# Compound-Poisson distribution of trap-induced threshold shifts

## Comments on the statement

**What is random.** Take an ensemble of gate-all-around silicon nanowire transistors, each with some number $N$ of charged traps in the dielectric around the wire. The shift $V$ of a device is the change of its threshold voltage when these traps go from neutral to charged, with the sign chosen so that a trap gives a positive step. Probabilities $\Pr$ and averages $\langle\cdot\rangle$ refer to the ensemble at one fixed bias and stress history. The model has three premises.

- **A1.** The count is Poisson with mean $M>0$: $\Pr(N=n)=p_n=e^{-M}M^n/n!$ for $n=0,1,2,\dots$
- **A2.** The steps $X_1,X_2,\dots$ are independent of one another and of $N$. Each has the density $g(v)=e^{-v/h}/h$ for $v>0$, where the voltage $h$ is the mean step.
- **A3.** The steps add: $V=X_1+\dots+X_N$, and the empty sum is zero.

**What is to be proved.** The mean and variance of the shift are

$$\langle V\rangle=Mh,\qquad \operatorname{Var}V=2Mh^2. \tag{1}$$

Its distribution consists of a weight $P_0=\Pr(V=0)$ at zero and a density $f$ on $v>0$:

$$P_0=e^{-M},\qquad f(v)=e^{-M-v/h}\sqrt{\frac{M}{hv}}\;I_1\!\left(2\sqrt{\frac{Mv}{h}}\right). \tag{2}$$

**How a weight and a density combine.** The weight is a pure number, whereas $f$ has the dimension of an inverse voltage. The average of a function $\varphi$ of the shift takes a term from each:

$$\langle\varphi(V)\rangle=P_0\,\varphi(0)+\int_0^\infty\varphi(v)f(v)\,dv. \tag{3}$$

Throughout, $x=v/h$ denotes the shift in units of the mean step.

**Which Bessel function.** For integer order $\nu\ge0$ the modified Bessel function has the two forms

$$I_\nu(z)=\sum_{k=0}^\infty\frac{(z/2)^{2k+\nu}}{k!\,(k+\nu)!}=\frac1{2\pi}\int_{-\pi}^{\pi}e^{z\cos\theta}\cos\nu\theta\,d\theta. \tag{4}$$

Both are the coefficient of $w^\nu$ in $\exp[\tfrac z2(w+1/w)]$. The series follows from multiplying the two exponential series, and the integral from putting $w=e^{i\theta}$ and taking a Fourier coefficient. The first derivation uses the series and the second uses the integral.

**Which traps $M$ counts.** By A1 the generating function of the count is

$$\langle\zeta^N\rangle=\sum_{n=0}^\infty p_n\zeta^n=e^{M(\zeta-1)}. \tag{5}$$

Suppose a wire holds a Poisson number of traps with mean $M_{\rm all}$, each charged independently with probability $p$. Each trap then contributes a factor $1-p+p\zeta$ to the generating function of the charged count, and (5) gives $\exp[pM_{\rm all}(\zeta-1)]$. The charged traps therefore obey A1 with $M=pM_{\rm all}$.

## First derivation: sort the devices by trap count

**The devices with no trap.** Every step is positive with probability one, so $V=0$ and $N=0$ have the same probability. This gives $P_0=p_0=e^{-M}$.

**The devices with $n$ traps.** Because the steps are independent of $N$, selecting the devices with $N=n$ leaves the law of the steps unchanged. For $n\ge1$ their shift is a sum of $n$ independent steps, and its density $g_n$ is the $n$-fold convolution of $g$. The claim is

$$g_n(v)=\frac{v^{n-1}e^{-v/h}}{h^n\,(n-1)!}. \tag{6}$$

For $n=1$ this is $g$. If it holds for $n$, one more step gives

$$g_{n+1}(v)=\int_0^v g_n(u)\,g(v-u)\,du=\frac{e^{-v/h}}{h^{n+1}(n-1)!}\int_0^v u^{n-1}du=\frac{v^ne^{-v/h}}{h^{n+1}\,n!},$$

which completes the induction. The limits are $0$ and $v$ because both the partial sum and the last step are positive. The exponential leaves the integral because $e^{-u/h}e^{-(v-u)/h}$ does not depend on $u$.

**Where the Bessel function comes from.** The groups with different $n$ are disjoint, so their densities add with the weights $p_n$. With $k=n-1$,

$$f(v)=\sum_{n=1}^\infty p_ng_n(v)=\frac Mh\,e^{-M-x}\,S(Mx),\qquad S(y)=\sum_{k=0}^\infty\frac{y^k}{k!\,(k+1)!}. \tag{7}$$

One factorial in $S$ comes from the Poisson weight and the other from the convolution. The series in (4) with $\nu=1$ and $z=2\sqrt y$ reads $I_1(2\sqrt y)=\sqrt y\,S(y)$. The prefactor then becomes

$$\frac Mh\,\frac1{\sqrt{Mx}}=\sqrt{\frac M{hv}},$$

and (7) turns into the density in (2).

**Why the density does not integrate to one.** All terms in (7) are non-negative, so Tonelli's theorem allows integration term by term. Each $g_n$ has unit area, and hence

$$\int_0^\infty f(v)\,dv=\sum_{n=1}^\infty p_n=1-e^{-M}.$$

The weight at zero supplies the remainder. Among the devices that have shifted at all, the normalised density is $f/(1-e^{-M})$.

**The moments need no Bessel integral.** The integral $\int_0^\infty v^je^{-v/h}dv=j!\,h^{j+1}$ applied to (6) gives the conditional moments

$$\langle V\rangle_n=nh,\qquad\langle V^2\rangle_n=n(n+1)h^2,$$

and both also hold for $n=0$. Differentiating (5) at $\zeta=1$ gives $\langle N\rangle=M$ and $\langle N(N-1)\rangle=M^2$, so that $\langle N(N+1)\rangle=M^2+2M$. Averaging over the count yields

$$\langle V\rangle=Mh,\qquad\langle V^2\rangle=(M^2+2M)h^2.$$

Subtracting the squared mean leaves $2Mh^2$, which proves (1).

**Where the factor 2 comes from.** At fixed $n$ the mean is $nh$ and the variance is $n(n+1)h^2-n^2h^2=nh^2$. The law of total variance adds the average of this variance to the variance of the conditional mean:

$$\operatorname{Var}V=h^2\langle N\rangle+h^2\operatorname{Var}N. \tag{8}$$

The first term is the scatter of the step sizes and the second is the scatter of the count. A Poisson count has $\operatorname{Var}N=\langle N\rangle=M$, so each supplies one half of the variance.

## Second derivation: accumulate the traps and invert a transform

**A fresh set of premises.** Move a cross-section along the wire from source to drain, and label its position by the mean number $m$ of charged traps behind it, so that $m$ runs from $0$ to $M$. Let $V(m)$ be the shift due to those traps, with $V(0)=0$ and $V(M)=V$. This route starts from three local statements.

- **B1.** Disjoint intervals of $m$ contain independent sets of traps and steps.
- **B2.** An interval of length $\delta$ holds one charged trap with probability $\delta+o(\delta)$ and more than one with probability $o(\delta)$, uniformly in $m$. Here $o(\delta)/\delta\to0$ as $\delta\to0$.
- **B3.** Each trap adds to the shift an independent step of density $g$.

**Why a transform helps.** Define $\Phi(s,m)=\langle e^{-sV(m)}\rangle$ for real $s\ge0$. The exponential turns a sum of shifts into a product, and by B1 the average of that product factorises. For a single step the transform is

$$\hat g(s)=\int_0^\infty e^{-sv}g(v)\,dv=\frac1{1+sh}.$$

**The equation of growth.** An added interval $\delta$ contributes the factor $1$ if it is empty and, on average, the factor $\hat g(s)$ if it holds one trap. Since $0<e^{-sV}\le1$, the cases with more traps contribute $o(\delta)$. Thus

$$\Phi(s,m+\delta)=\Phi(s,m)\,\bigl[1-\delta+\delta\,\hat g(s)+o(\delta)\bigr].$$

Subtracting $\Phi(s,m)$, dividing by $\delta$ and letting $\delta\to0$ gives

$$\frac{\partial\Phi}{\partial m}=\bigl[\hat g(s)-1\bigr]\Phi,\qquad\Phi(s,0)=1. \tag{9}$$

At each $s$ this is a linear equation with a constant coefficient. Its solution at $m=M$, written $\Phi(s)$ from here on, is

$$\Phi(s)=\exp\!\left(-\frac{Msh}{1+sh}\right)=e^{-M}\exp\!\left(\frac M{1+sh}\right). \tag{10}$$

**All cumulants at once.** The cumulants $\kappa_k$ are defined by $\ln\Phi=\sum_{k\ge1}\kappa_k(-s)^k/k!$. For $sh<1$ the geometric series gives $\ln\Phi=M\sum_{k\ge1}(-sh)^k$, so

$$\kappa_k=k!\,Mh^k. \tag{11}$$

The first two cumulants are the mean and the variance, which proves (1) again. The third gives the skewness $\kappa_3/\kappa_2^{3/2}=3/\sqrt{2M}$.

**The weight at zero sits at infinite $s$.** As $s\to\infty$, the quantity $e^{-sV}$ stays equal to one where $V=0$ and tends to zero where $V>0$. By dominated convergence $\Phi(s)\to P_0$, and (10) gives $P_0=e^{-M}$. The part of the distribution on $v>0$ therefore has the transform

$$F(s)=\Phi(s)-e^{-M}=e^{-M}\left[\exp\!\left(\frac M{1+sh}\right)-1\right].$$

Continued to complex argument, $F$ is analytic except at $-1/h$, and it falls off as $1/s$ at infinity.

**Why the rest has a density.** Let $C$ be a counterclockwise circle about $-1/h$ with radius less than $1/h$, and define

$$f(v)=\frac1{2\pi i}\oint_C F(\sigma)\,e^{\sigma v}\,d\sigma. \tag{12}$$

On $C$ the real part of $\sigma$ is negative, so $f$ decays exponentially and its Laplace transform may be taken under the integral sign:

$$\int_0^\infty e^{-sv}f(v)\,dv=\frac1{2\pi i}\oint_C\frac{F(\sigma)}{s-\sigma}\,d\sigma=F(s).$$

For the last equality, enlarge the circle to infinity, where the integral vanishes because the integrand falls as $1/\sigma^2$. The one pole crossed is at $\sigma=s$, with residue $-F(s)$, so the integral over $C$ divided by $2\pi i$ equals $F(s)$. By the uniqueness theorem for Laplace transforms of finite measures, (12) is the density of the shift on $v>0$.

**The choice of circle does the integral.** The term $-1$ in $F$ contributes nothing to (12), since $e^{\sigma v}$ has no singularity. Substituting $w=1+\sigma h$, with $d\sigma=dw/h$ and $\sigma v=xw-x$, leaves

$$f(v)=\frac{e^{-M-x}}h\,\frac1{2\pi i}\oint\exp\!\left(xw+\frac Mw\right)dw.$$

The integrand is analytic for $w\ne0$, so the circle about $w=0$ may have any radius $\rho$. Choose $\rho=\sqrt{M/x}$, which gives the two terms of the exponent equal modulus. With $w=\rho e^{i\theta}$ the exponent is $2\sqrt{Mx}\cos\theta$ and $dw=i\rho e^{i\theta}d\theta$, so

$$f(v)=\frac\rho h\,e^{-M-x}\,\frac1{2\pi}\int_{-\pi}^{\pi}e^{2\sqrt{Mx}\cos\theta}\,e^{i\theta}\,d\theta.$$

The sine part of $e^{i\theta}$ is odd and drops out. By the integral form in (4), the cosine part gives $I_1(2\sqrt{Mx})$. Since $\rho/h=\sqrt{M/(hv)}$, this is the density in (2), obtained without the weights $p_n$ or the convolutions $g_n$.

## What each route assumes

**The first route takes the count law as given.** It uses A1 to A3 at a single value of $M$ and needs no ordering of the traps in space or time. The Poisson law enters through the weights alone, so (8) holds for any count of finite variance that is independent of the steps. For example, let the Poisson mean itself vary between devices with average $\bar M$ and variance $\sigma_M^2$, at fixed $h$. Then $\operatorname{Var}N=\bar M+\sigma_M^2$, and

$$\operatorname{Var}V=(2\bar M+\sigma_M^2)\,h^2.$$

With exponential steps of fixed mean, the variance in (1) thus requires that all devices share one value of $M$.

**The second route derives the count law.** It replaces A1 by the local premises B1 and B2. Repeating the argument for $\langle\zeta^N\rangle$ puts $\zeta$ in place of $\hat g$ in (9), and the solution is (5). The Poisson law is therefore a consequence of independent intervals that rarely hold more than one trap.

**The second route leaves the step law open until (10).** For any law of positive steps, (9) gives $\ln\Phi=M(\hat g-1)$. Hence $\kappa_k=M\langle X^k\rangle$ whenever that moment exists, and in particular

$$\operatorname{Var}V=M\,(h^2+\operatorname{Var}X).$$

Equal steps would give $Mh^2$, and any step law whose standard deviation equals its mean gives (1). The weight $e^{-M}$ holds for all positive steps, because $\hat g\to0$ as $s\to\infty$. The density in (2) is more restrictive: at given $M$ the relation $\hat g=1+(\ln\Phi)/M$ fixes the step law, so that density requires exponential steps.

**The step may depend on where the trap sits.** Relax B3 so that the step has a transform $\hat g(s|m)$ that varies continuously with position. Integrating (9) then gives

$$\ln\Phi(s)=\int_0^M\bigl[\hat g(s|m)-1\bigr]\,dm.$$

Equations (1) and (2) survive if the step law averaged over position is exponential. Even a step fixed by position can meet this condition: $X=h\ln(M/m)$ has $\hat g(s|m)=(m/M)^{sh}$, whose average over $0<m<M$ is $1/(1+sh)$.

**Why the two sets of premises agree.** Start from A1 to A3 and give each trap an independent label drawn uniformly between $0$ and $M$. For the counts $N_1,N_2$ in disjoint intervals of lengths $m_1,m_2$, each trap contributes the factor $1+(m_1/M)(\zeta_1-1)+(m_2/M)(\zeta_2-1)$ to the joint generating function. Equation (5) then gives

$$\langle\zeta_1^{N_1}\zeta_2^{N_2}\rangle=e^{m_1(\zeta_1-1)}\,e^{m_2(\zeta_2-1)}.$$

The same factorisation holds for any number of disjoint intervals, so their counts are independent and Poisson, and B1 to B3 follow with the label as $m$.

**What both routes share.** Both take the steps to be positive and additive, with the size of one step unaffected by the charging of another trap. Neither uses the shape of the gate or a material constant of silicon. Within these premises, geometry and materials act on the distribution through $M$ and $h$.

## Comments on the nanowire

**The basic numbers.** Take a wire that obeys the model with $M$ = 1 and $h$ = 8 mV. Its mean shift is 8 mV and its standard deviation is 11.3 mV, which exceeds the mean. The skewness is 2.12. A fraction 0.368 of the devices has no shift, a fraction 0.368 has one charged trap, and a fraction 0.264 has two or more. The devices that have shifted do so by $Mh/(1-e^{-M})$ = 12.7 mV on average.

**The density is finite at the origin.** Since $S(0)=1$, (7) gives $f(0^+)=Me^{-M}/h$, here 0.0460 per mV. The factor $v^{-1/2}$ in (2) is cancelled by the growth of $I_1$ as $v^{1/2}$.

**When the density has a peak away from zero.** Differentiating the series gives $S'(y)=\sum_k y^k/[k!\,(k+2)!]$. Comparison term by term shows $S'\le S/2$, with equality at $y=0$ alone. From (7),

$$\frac{d\ln f}{dx}=-1+M\,\frac{S'(Mx)}{S(Mx)}\le\frac M2-1.$$

For $M\le2$, which includes this wire, the density decreases for all $v>0$. For $M>2$ it starts with a positive slope and has its maximum at a positive shift.

A flat start at $M=2$ separates the falling curve from the peaked ones in the plot of the density (2), drawn for four mean counts at fixed $h$ = 8 mV. The wire with $M$ = 1 falls from 0.0460 per mV at the origin, whereas for $M>2$ the peak moves to larger shifts and broadens as $M$ grows. The weight at zero is not drawn, so each density has the total area $1-e^{-M}$.

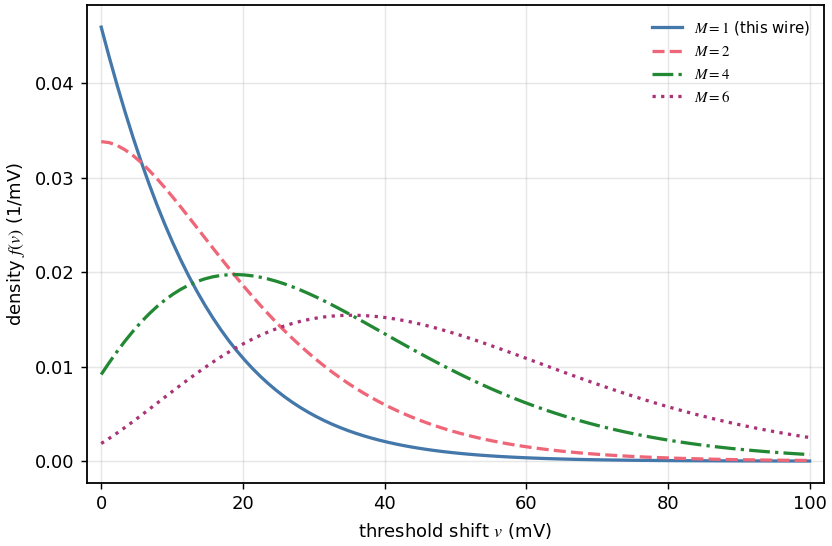

**The fraction beyond a given shift.** Repeated integration by parts of (6) gives the probability $e^{-x}\sum_{k<n}x^k/k!$ that $n$ steps exceed $v$. For $v\ge0$ the tail is therefore

$$T(v)=\Pr(V>v)=\sum_{n=1}^\infty p_n\sum_{k=0}^{n-1}\frac{e^{-x}x^k}{k!}. \tag{13}$$

This equals $\Pr(N>K)$ for an auxiliary Poisson variable $K$ of mean $x$, independent of $N$. At $v=Mh$ the two variables have the same law, so $N>K$ and $N<K$ are equally likely. By (4) a tie has probability $\sum_np_n^2=e^{-2M}I_0(2M)$, and thus

$$T(Mh)=\tfrac12\bigl[1-e^{-2M}I_0(2M)\bigr].$$

For every $M$, fewer than half of the devices lie above the mean. For this wire the fraction is 0.346, and the median, found from $T=1/2$, is 3.17 mV.

**Mean and variance do not fix the tail.** A Gaussian with the moments (1) has the tail $T_G(v)=\tfrac12\operatorname{erfc}[(x-M)/(2\sqrt M)]$. For this wire it assigns the probability 0.240 to negative shifts, which the model excludes. At positive shifts the two tails compare as follows.

| $v$ (mV) | $T(v)$ from (13) | $T_G(v)$ |
|---|---|---|
| 8 | 0.346 | 0.500 |
| 24 | 0.0939 | 0.0786 |
| 48 | 0.0114 | 2.03 × 10⁻⁴ |
| 96 | 1.22 × 10⁻⁴ | 3.68 × 10⁻¹⁵ |

The shift exceeded by a fraction 1 × 10⁻⁶ of the devices is 144 mV according to (13). This is more than twice the Gaussian value of 61.8 mV.

**Stacked wires stay in the same family.** Let $J$ independent wires with the same $M$, $h$ and trap-free threshold share one gate. Assume that each carries a current proportional to the gate voltage minus its own threshold, with the same coefficient. The total current then extrapolates to zero at the average of the thresholds, so the shift of the stack is the average of the $J$ shifts. By (10) its transform is

$$\bigl[\Phi(s/J)\bigr]^J=\exp\!\left[-\frac{JM\,s\,(h/J)}{1+s\,(h/J)}\right].$$

Equations (1) and (2) therefore hold for the stack with $M\to JM$ and $h\to h/J$. For an assumed stack of 3 wires the mean stays at 8 mV, the standard deviation falls to 6.53 mV, and the weight at zero falls to 0.0498. Since $JM>2$ in this case, the density of the model stack peaks at a positive shift, whereas that of each single wire decreases from the origin.